# Minimum-variance EWMA weight for an IMA(1,1) disturbance

A gate etch is controlled from run to run. The output $y_t$ is the linewidth bias of run $t$, defined as resist linewidth minus etched gate linewidth. The recipe variable is the trim time. A longer trim gives a larger bias, so the gain is positive. The aim is to find the EWMA weight that holds the bias closest to its target $T$ in the mean-square sense.

## The loop and the claim

The time $x_{t-1}$ is set after run $t-1$ has been measured, and it is used in run $t$:

$$y_t=a+b\,x_{t-1}+D_t .$$

Here $a$ is a constant offset and $b$ is the true gain. The disturbance $D_t$ is IMA(1,1). With the backshift operator $B$, defined by $BD_t=D_{t-1}$,

$$(1-B)D_t=(1-qB)e_t,\qquad |q|<1 .$$

The shocks $e_t$ have mean zero and variance $s^2>0$, and they are mutually uncorrelated.

The controller uses a model gain $b_0$ of the same sign as $b$. It updates an offset estimate $c_t$ with weight $L>0$, then chooses the next recipe:

$$c_t=L\,(y_t-b_0x_{t-1})+(1-L)\,c_{t-1},\qquad x_t=\frac{T-c_t}{b_0}.$$

Write $z_t=y_t-T$ for the output error and $k=Lb/b_0$ for the effective weight.

**Claim.** For $0<k<2$ the steady-state output variance is

$$V=s^2\left[1+\frac{(1-k-q)^2}{1-(1-k)^2}\right].$$

Its minimum is $s^2$, reached at

$$L^*=(1-q)\,\frac{b_0}{b},$$

and there the output error is white.

### Warm-up: what does the controller do to the recipe?

**Predict.** The update of $c_t$ contains $x_{t-1}$, $y_t$ and $c_{t-1}$. Which single quantity drives the change $x_t-x_{t-1}$?

**Check.** The previous recipe obeyed $b_0x_{t-1}=T-c_{t-1}$. Insert this into the update:

$$c_t=L\,(y_t-T+c_{t-1})+(1-L)\,c_{t-1}=c_{t-1}+L\,z_t .$$

Therefore

$$x_t-x_{t-1}=-\frac{L}{b_0}\,z_t,\qquad b\,(x_t-x_{t-1})=-k\,z_t .$$

The output error alone drives the change. The EWMA controller is an integrator, and the true process feels it through $k$. Both derivations start from this control law and then part company.

## Derivation 1: the spectrum of the output

### Step 1. Close the loop

**Predict.** $D_t$ has no stationary variance, but its increments do. What should be done to the process equation before anything is averaged?

**Check.** Take the difference between successive runs. The offset $a$ and the target $T$ cancel:

$$z_t-z_{t-1}=b\,(x_{t-1}-x_{t-2})+D_t-D_{t-1}=-k\,z_{t-1}+e_t-q\,e_{t-1}.$$

With $\varphi=1-k$ this becomes

$$(1-\varphi B)\,z_t=(1-qB)\,e_t .$$

A start-up error contributes a term proportional to $\varphi^t$. It dies out when $|\varphi|<1$, which is the condition $0<k<2$. What remains is white noise passed through a stable linear filter.

### Step 2. Write the variance as an integral

Let the spectral density $S(\omega)$ be normalised so that its integral over $-\pi<\omega<\pi$ is the variance. White noise then has density $s^2/2\pi$. The filter multiplies it by the squared magnitude of its response at $B=e^{-i\omega}$:

$$S_z(\omega)=\frac{s^2}{2\pi}\,\frac{1+q^2-2q\cos\omega}{1+\varphi^2-2\varphi\cos\omega}.$$

**Predict.** The numerator contains a constant and a cosine. Which two averages of the reciprocal denominator are needed?

**Check.** They are its mean $A_0$ and its mean after multiplication by $\cos\omega$, called $A_1$. A geometric series supplies both. For $|\varphi|<1$,

$$1+2\sum_{n=1}^{\infty}\varphi^n\cos n\omega
=\mathrm{Re}\,\frac{1+\varphi e^{i\omega}}{1-\varphi e^{i\omega}}
=\frac{1-\varphi^2}{1+\varphi^2-2\varphi\cos\omega}.$$

Average over a full period. The constant term gives the first result below. The $n=1$ term, with the mean of $\cos^2\omega$ equal to $1/2$, gives the second:

$$A_0=\frac{1}{1-\varphi^2},\qquad A_1=\frac{\varphi}{1-\varphi^2}.$$

Hence

$$V=s^2\left[(1+q^2)A_0-2qA_1\right]=s^2\,\frac{1+q^2-2q\varphi}{1-\varphi^2}.$$

Since $1+q^2-2q\varphi=(1-\varphi^2)+(\varphi-q)^2$,

$$V=s^2\left[1+\frac{(\varphi-q)^2}{1-\varphi^2}\right].$$

Putting $\varphi=1-k$ gives the claimed variance.

### Step 3. Find the minimum

**Predict.** On which side of $\varphi=q$ does $V$ rise as $\varphi$ increases?

**Check.** Differentiate and collect factors:

$$\frac{dV}{d\varphi}=s^2\left[\frac{2(\varphi-q)}{1-\varphi^2}+\frac{2\varphi(\varphi-q)^2}{(1-\varphi^2)^2}\right]
=\frac{2s^2(\varphi-q)(1-q\varphi)}{(1-\varphi^2)^2}.$$

Both $|q|$ and $|\varphi|$ are below 1, so $1-q\varphi$ is positive. The slope has the sign of $\varphi-q$. Thus $V$ falls for $\varphi<q$ and rises for $\varphi>q$, and $\varphi=q$ is the minimum over the whole stable interval. In terms of the weight,

$$1-\frac{L^*b}{b_0}=q\quad\Longrightarrow\quad L^*=(1-q)\frac{b_0}{b},\qquad V_{\min}=s^2 .$$

At $\varphi=q$ the numerator and denominator of $S_z$ coincide. The spectrum is the constant $s^2/2\pi$, so the output is white.

## Derivation 2: the part of the error that could have been forecast

This route uses no spectrum and no differentiation. It splits each output error into a piece already fixed when the recipe is chosen and a new shock.

### Step 1. Split the disturbance

Define a level $m_t$ by

$$D_t=m_{t-1}+e_t,\qquad m_t=m_{t-1}+(1-q)\,e_t .$$

**Predict.** Does this pair reproduce the IMA(1,1) increments?

**Check.** Subtract successive values:

$$D_t-D_{t-1}=(m_{t-1}-m_{t-2})+e_t-e_{t-1}=(1-q)e_{t-1}+e_t-e_{t-1}=e_t-q\,e_{t-1}.$$

It does. A fraction $1-q$ of each shock passes into the level, and the fraction $q$ is gone by the next run.

### Step 2. Define the gap

After run $t$ the recipe $x_t$ is fixed. The next output error is

$$z_{t+1}=g_t+e_{t+1},\qquad g_t=a+b\,x_t+m_t-T .$$

The gap $g_t$ is the amount by which the recipe fails to cancel the offset and the current level.

**Predict.** A shock $e_t$ changes the gap in two ways. What are their signs and sizes?

**Check.** The level rises by $(1-q)e_t$. The controller sees $z_t=g_{t-1}+e_t$ and moves the process by $-kz_t$. Together,

$$g_t=g_{t-1}-k\,(g_{t-1}+e_t)+(1-q)\,e_t=(1-k)\,g_{t-1}+(1-k-q)\,e_t .$$

The coefficient $1-k-q$ is the lasting part of a shock minus the part the controller removes at once.

### Step 3. Balance the mean squares

Let $G_t$ be the mean square of $g_t$, and let the initial gap be uncorrelated with later shocks. Then $g_{t-1}$ is uncorrelated with $e_t$, because it contains the initial gap and earlier shocks. The cross term vanishes on squaring:

$$G_t=(1-k)^2G_{t-1}+(1-k-q)^2s^2 .$$

**Predict.** What value of $G_t$ repeats itself from run to run?

**Check.** Set $G_t=G_{t-1}=G$:

$$G=\frac{(1-k-q)^2s^2}{1-(1-k)^2}.$$

Subtracting this fixed point from the recursion gives

$$G_t-G=(1-k)^{2t}(G_0-G),$$

so $G_t$ approaches $G$ when $0<k<2$. The mean gap shrinks as $(1-k)^t$, so the limiting mean square is also the variance. The new shock is uncorrelated with the gap, and

$$V=s^2+G=s^2\left[1+\frac{(1-k-q)^2}{1-(1-k)^2}\right].$$

### Step 4. Read off the minimum

**Predict.** Can the best $k$ be found without calculus?

**Check.** $G$ is a square divided by a positive number. It cannot be negative, and it vanishes exactly when $k=1-q$. This value lies between 0 and 2 because $|q|<1$. Hence $V\ge s^2$, with equality at $L^*=(1-q)b_0/b$.

At this weight the shock term drops out of the gap recursion, leaving $g_t=q^t g_0$. The gap tends to zero and $z_{t+1}$ tends to $e_{t+1}$. The steady output error is the shock sequence itself, which is white.

## A model gate etch

Take $q=$ 0.4. The other process parameters are assumed: a shock standard deviation $s$ of 0.8 nm, a true gain $b$ of 0.5 nm/s and a model gain $b_0$ of 0.6 nm/s. The results belong to this model.

**Predict.** The model gain is larger than the true gain, so the controller makes recipe changes that are too small for its nominal weight. Should $L^*$ lie above or below $1-q$?

**Check.** It lies above: $L^*=$ 0.720, compared with $1-q=$ 0.600. The table applies the variance formula to four weights.

| Weight $L$ | Effective weight $k$ | Standard deviation of bias (nm) | Variance above $s^2$ (%) |
|---|---|---|---|
| 0.3 | 0.250 | 0.905 | 28 |
| 0.600 | 0.500 | 0.805 | 1.33 |
| 0.720 | 0.600 | 0.8 | 0 |
| 1 | 0.833 | 0.822 | 5.60 |

In this model the smallest weight in the table costs more variance than the largest.

How much does a poorly chosen weight widen the spread of the bias? The plot shows the steady-state standard deviation against $L$, with $q=$ 0.4, $s=$ 0.8 nm, $b=$ 0.5 nm/s and $b_0=$ 0.6 nm/s held fixed. The curve touches the shock level $s$ at $L^*$, stays close to it for nearby weights, and climbs well above it towards both ends of the plotted range.

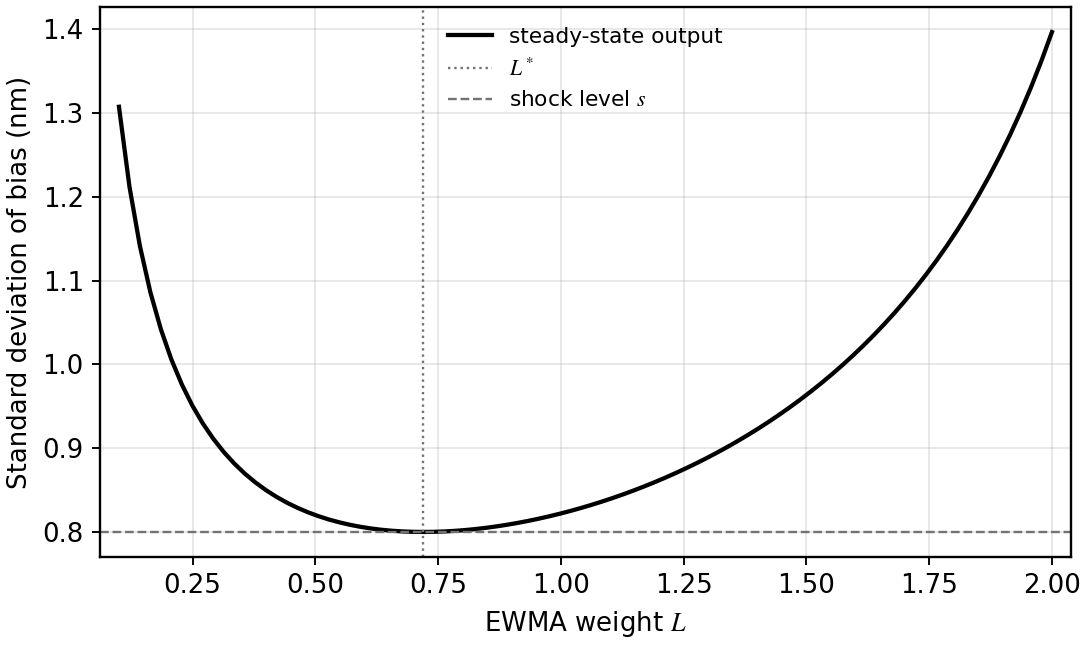

**Predict.** One run has a bias 1.5 nm above target. At the optimal weight, does the change in trim time depend on $b_0$?

**Check.** No. Substitute $L^*$ into the control law:

$$x_t-x_{t-1}=-\frac{L^*}{b_0}z_t=-\frac{1-q}{b}\,z_t .$$

The next trim is shortened by 1.80 s. The model gain cancels because $L^*$ was scaled to compensate for it.

**Predict.** Suppose the software accepts only $0<L\le1$, and $L^*$ comes out above 1. Which permitted weight is best?

**Check.** Choose $L=1$. Derivation 1 showed that $V$ falls steadily as $k$ rises towards $1-q$, and $k$ is proportional to $L$.

## What each route assumes

Both routes assume a linear process with constant $b$, a one-run delay between recipe and output, and measurement of each run before the next recipe is set. Both use uncorrelated, zero-mean shocks of constant finite variance, and neither needs a normal distribution. The condition $0<k<2$ secures the steady state, and $|q|<1$ places the optimum inside that range.

**Derivation 1** also assumes that start-up terms have died out, since its spectral density describes a stationary output. In return it gives the spectrum at every stable weight, and the sign of the slope on each side of the optimum.

**Derivation 2** also assumes that the initial gap has a finite mean square and is uncorrelated with later shocks. It does not need stationarity from the start: the mean-square output error of run $t+1$ is $s^2+G_t$, even during start-up.

Its split also gives a wider bound under a stronger premise. Let each new shock be independent of everything known when the recipe is set. For any rule that chooses $x_t$ from that information, with a gap of finite mean square, $g_t$ and $e_{t+1}$ are independent. The mean-square error is then $s^2$ plus the mean square of the gap. No such rule, linear or not, can go below $s^2$, the value that the EWMA controller reaches in steady state at $L^*$.